# Subthreshold current of a thin-film transistor from its two-dimensional potential

## Problem

An n-channel FDSOI transistor has gate length $L$, width $W$ and film thickness $t$. The coordinate $x$ runs from the source edge ($x=0$) to the drain edge ($x=L$), and $y$ runs across the film from the front interface ($y=0$) to the back interface ($y=t$).

(a) Express the subthreshold drain current through the potential $\psi(x,y)$.

(b) Find the position and height of the potential minimum along the channel.

(c) Show that, when the minimum lies well above the long-channel potential on the scale of $kT/q$, the gate length is replaced by an effective length.

(d) Evaluate the result for $L=$ 25 nm at 125 °C.

## Premises and conventions

Here $q>0$ is the elementary charge and $v=kT/q$ is the thermal voltage. The source quasi-Fermi potential is zero, and $\psi$ is counted so that the electron density equals $n_i$ where $\psi$ equals the quasi-Fermi potential. The drain current $I$ is positive when it flows from drain to source.

1. The state is stationary and uniform along the width. Electrons alone carry current, there is no generation or recombination in the film, and no current enters the insulators.
2. Boltzmann statistics hold, with electron quasi-Fermi potential $\phi_n$:
$$n=n_i\,e^{(\psi-\phi_n)/v}.$$
3. The mobility $\mu$ is constant and the diffusion coefficient is $D=\mu v$.
4. The quasi-Fermi potential depends on $x$ only, with $\phi_n(0)=0$ and $\phi_n(L)=V_{DS}$. Current conservation is imposed on the current integrated over the film thickness.
5. The film is undoped, and the electron charge is omitted from Poisson's equation. Hence $\psi_{xx}+\psi_{yy}=0$ in the film.
6. The front and back gate potentials, each corrected for its work-function difference, are equal. A long device then has a uniform film potential $\psi_L$.
7. The source and drain add a single mode to this potential:
$$\psi(x,y)=\psi_L+\varphi(x)\,g(y),\qquad g(y)=\cos\frac{y-y_0}{\lambda}.$$
The scale length $\lambda$ and the position $y_0$ are data. The point $y_0$ lies in the film, and $g>0$ throughout the film. The end values are $\varphi(0)=a_S>0$ and $\varphi(L)=a_D=a_S+V_{DS}$.

## (a) The current integral

The electron current density along $x$ is the sum of drift and diffusion:
$$J_x=-q\mu n\,\frac{\partial\psi}{\partial x}+q\mu v\,\frac{\partial n}{\partial x}.$$
Premise 2 gives
$$\frac{\partial n}{\partial x}=\frac{n}{v}\left(\frac{\partial\psi}{\partial x}-\frac{d\phi_n}{dx}\right).$$
The terms in $\partial\psi/\partial x$ cancel, which leaves
$$J_x=-q\mu n\,\frac{d\phi_n}{dx}.$$

The drain current is $I=-W\int_0^t J_x\,dy$. Since $\phi_n$ does not depend on $y$, its factors leave the integral:
$$I=q\mu W n_i\,e^{-\phi_n/v}\,\frac{d\phi_n}{dx}\,Q(x),\qquad Q(x)=\int_0^t e^{\psi(x,y)/v}\,dy. \tag{1}$$

By premise 1, $I$ is the same at every $x$. Divide (1) by $Q(x)$ and integrate from source to drain:
$$I\int_0^L\frac{dx}{Q(x)}=q\mu W n_i\int_0^{V_{DS}}e^{-\phi_n/v}\,d\phi_n=q\mu W n_i\,v\left(1-e^{-V_{DS}/v}\right).$$
With $qv=kT$ this becomes
$$\boxed{I=\frac{\mu W kT\,n_i\left(1-e^{-qV_{DS}/kT}\right)}{\displaystyle\int_0^L\frac{dx}{\int_0^t e^{q\psi(x,y)/kT}\,dy}}} \tag{2}$$

This step used premises 1 to 4 and no particular form of $\psi$. If $\psi$ does not depend on $x$, the denominator is $L/Q$, and the current is proportional to $1/L$.

## (b) The potential minimum along the channel

Since $g''=-g/\lambda^2$, Laplace's equation requires
$$\varphi''=\frac{\varphi}{\lambda^2}.$$
With $\Lambda=L/\lambda$, the solution that meets the end values is
$$\varphi(x)=\frac{a_S\sinh\frac{L-x}{\lambda}+a_D\sinh\frac{x}{\lambda}}{\sinh\Lambda}. \tag{3}$$

Its end slopes are
$$\varphi'(0)=\frac{a_D-a_S\cosh\Lambda}{\lambda\sinh\Lambda},\qquad \varphi'(L)=\frac{a_D\cosh\Lambda-a_S}{\lambda\sinh\Lambda}.$$
Here $a_D\ge a_S>0$ makes $\varphi'(L)$ positive. The slope at the source is negative if
$$a_D<a_S\cosh\Lambda. \tag{4}$$
Under (4) there is a minimum between the ends. Both terms of (3) are non-negative and do not vanish together, so $\varphi>0$. Then $\varphi''>0$, and the minimum is unique.

To locate it, write $\varphi=Pe^{-x/\lambda}+Se^{x/\lambda}$. Expanding the hyperbolic sines in (3) gives
$$P=\frac{a_Se^{\Lambda}-a_D}{2\sinh\Lambda},\qquad S=\frac{a_D-a_Se^{-\Lambda}}{2\sinh\Lambda}.$$
Both are positive, because $a_D<a_S\cosh\Lambda<a_Se^{\Lambda}$ and $a_D\ge a_S>a_Se^{-\Lambda}$. Setting $\varphi'=0$ gives $e^{2x/\lambda}=P/S$, so
$$x_m=\frac{\lambda}{2}\ln\frac{a_Se^{\Lambda}-a_D}{a_D-a_Se^{-\Lambda}}. \tag{5}$$

The value there is $m=2\sqrt{PS}$. Multiplying out the product,
$$m=\frac{\sqrt{2a_Sa_D\cosh\Lambda-a_S^2-a_D^2}}{\sinh\Lambda}, \tag{6}$$
and the whole profile takes the form
$$\varphi(x)=m\cosh\frac{x-x_m}{\lambda}. \tag{7}$$

Since $g>0$, every line of constant $y$ has its potential minimum at the same $x_m$. Across the film at $x_m$, the potential is highest at $y_0$, where $g=1$. Define $\psi_{min}$ as the potential at this saddle point $(x_m,y_0)$. Then
$$\psi_{min}-\psi_L=m.$$

## (c) The effective length

Define the length
$$\mathcal L=Q(x_m)\int_0^L\frac{dx}{Q(x)}. \tag{8}$$
Equation (2) then reads, without further approximation,
$$I=\mu W kT\,n_i\left(1-e^{-V_{DS}/v}\right)\frac{Q(x_m)}{\mathcal L}. \tag{9}$$

Let $u=(x-x_m)/\lambda$ and $\beta=m/v$. Denote by $\langle\cdot\rangle$ the average over the film with weight $e^{\beta g(y)}$, which is proportional to the electron density at $x_m$. Equation (7) gives
$$\frac{Q(x)}{Q(x_m)}=\left\langle e^{\beta g(\cosh u-1)}\right\rangle. \tag{10}$$

**Upper bound on $\mathcal L$.** The exponential is convex, so Jensen's inequality applies to (10). Together with $\cosh u-1\ge u^2/2$ it gives
$$\frac{Q(x)}{Q(x_m)}\ge e^{\beta\langle g\rangle(\cosh u-1)}\ge e^{\beta\langle g\rangle u^2/2}.$$
Take the reciprocal, integrate with $dx=\lambda\,du$, and extend the limits to infinity, which can only enlarge the integral of a positive function:
$$\mathcal L\le\lambda\int_{-\infty}^{\infty}e^{-\beta\langle g\rangle u^2/2}\,du=\lambda\sqrt{\frac{2\pi}{\beta\langle g\rangle}}. \tag{11}$$

**Lower bound on $\mathcal L$.** Since $g\le1$, equation (10) gives $Q(x)/Q(x_m)\le e^{\beta(\cosh u-1)}$, and therefore
$$\mathcal L\ge\lambda\int_{-x_m/\lambda}^{(L-x_m)/\lambda}e^{-\beta(\cosh u-1)}\,du. \tag{12}$$

**The limit $\beta\to\infty$.** Keep $L/\lambda$, $x_m/\lambda$ and the function $g(y)$ fixed.

In (12) substitute $u=w/\sqrt\beta$. The exponent tends to $-w^2/2$ at every fixed $w$, and the integrand never exceeds $e^{-w^2/2}$. Because $x_m$ lies between the ends, the limits in $w$ tend to $\mp\infty$. By dominated convergence, the right side of (12) divided by $\lambda\sqrt{2\pi/\beta}$ tends to 1.

In (11) the average $\langle g\rangle$ tends to 1. To see this, choose a small $\eta>0$ and let $\ell_\eta>0$ be the length of the part of the film where $g>1-\eta/2$. The share of the weight carried by points with $g<1-\eta$ is at most
$$\frac{t\,e^{\beta(1-\eta)}}{\ell_\eta\,e^{\beta(1-\eta/2)}}=\frac{t}{\ell_\eta}\,e^{-\beta\eta/2}\longrightarrow0.$$
Thus the weight collects where $g$ is arbitrarily close to its maximum, 1. The right side of (11) divided by $\lambda\sqrt{2\pi/\beta}$ also tends to 1.

The two bounds enclose $\mathcal L$, so $\mathcal L/L_{eff}\to1$ with
$$\boxed{L_{eff}=\lambda\sqrt{\frac{2\pi kT}{q(\psi_{min}-\psi_L)}}} \tag{13}$$
For $\psi_{min}-\psi_L\gg kT/q$ in this sense, the current is
$$\boxed{I\simeq\frac{\mu W kT\,n_i\left(1-e^{-qV_{DS}/kT}\right)}{L_{eff}}\int_0^t e^{q\psi(x_m,y)/kT}\,dy} \tag{14}$$

Compared with the current of a channel whose potential is $\psi(x_m,y)$ at every $x$, the length $L$ has been replaced by $L_{eff}$. The gate length still enters (14) through $m$ in the potential at $x_m$, and it enters $L_{eff}$ through the same quantity.

## (d) Numerical illustration

The temperature is $T=$ 398.15 K, so $v=$ 0.0343 V. The drain voltage is $V_{DS}=$ 0.7 V and the width is $W=$ 1000 nm. The remaining parameters are assumed and define a model transistor.

| Assumed parameter | Value |
|---|---|
| film thickness $t$ | 6 nm |
| scale length $\lambda$ | 6 nm |
| mode maximum $y_0$ | 5 nm |
| long-channel potential $\psi_L$ | 0.05 V |
| source amplitude $a_S$ | 0.5 V |
| mobility $\mu$ | 200 cm²/(V s) |
| intrinsic density $n_i$ | 5 × 10¹² cm⁻³ |

**Barrier.** The drain amplitude is $a_D=a_S+V_{DS}=$ 1.20 V, and $\Lambda=$ 4.17. Since $a_S\cosh\Lambda=$ 16.1 V exceeds $a_D$, condition (4) is met. Equations (5) and (6) give
- $x_m=$ 9.78 nm,
- $\psi_{min}-\psi_L=m=$ 0.189 V,
- $\beta=m/v=$ 5.50.

**Effective length.** Equation (13) gives $L_{eff}=$ 6.41 nm, less than one third of the gate length.

Up to what gate length does $L_{eff}$ represent the length $\mathcal L$? The figure shows both against $L$ at 125 °C and $V_{DS}=$ 0.7 V, with the tabulated parameters held fixed and the integrals over $y$ in (8) taken by a three-point Gauss rule. The two nearly coincide for short gates, where $m$ is well above $kT/q$, while beyond the marked length, where $m$ is below $kT/q$, $L_{eff}$ increasingly overestimates $\mathcal L$.

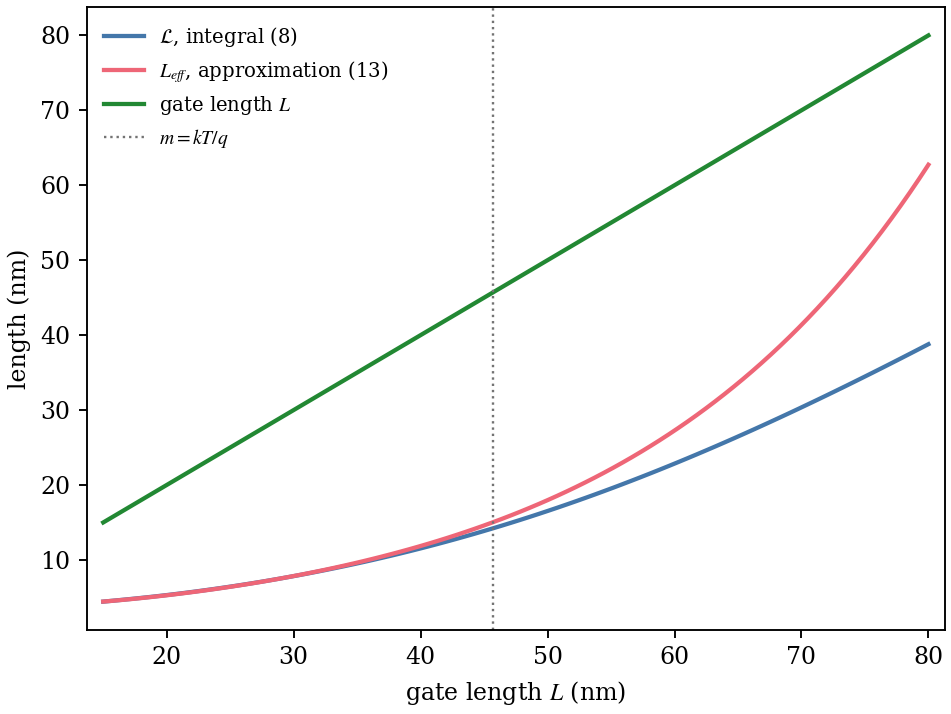

**Current.** The integral across the film at the barrier is $Q(x_m)=$ 4260 nm. Equation (14) then gives

$I=$ 3.65 × 10⁻⁷ A for the stated width.

**Check against the full integral.** Numerical integration of (2) with the potential (3) gives $I=$ 3.64 × 10⁻⁷ A. The corresponding length (8) is $\mathcal L=$ 6.43 nm. It lies between the bounds (12) and (11), which are 6.28 nm and 6.59 nm. For this model transistor, the approximation (14) differs from the full integral (2) by 0.33 %.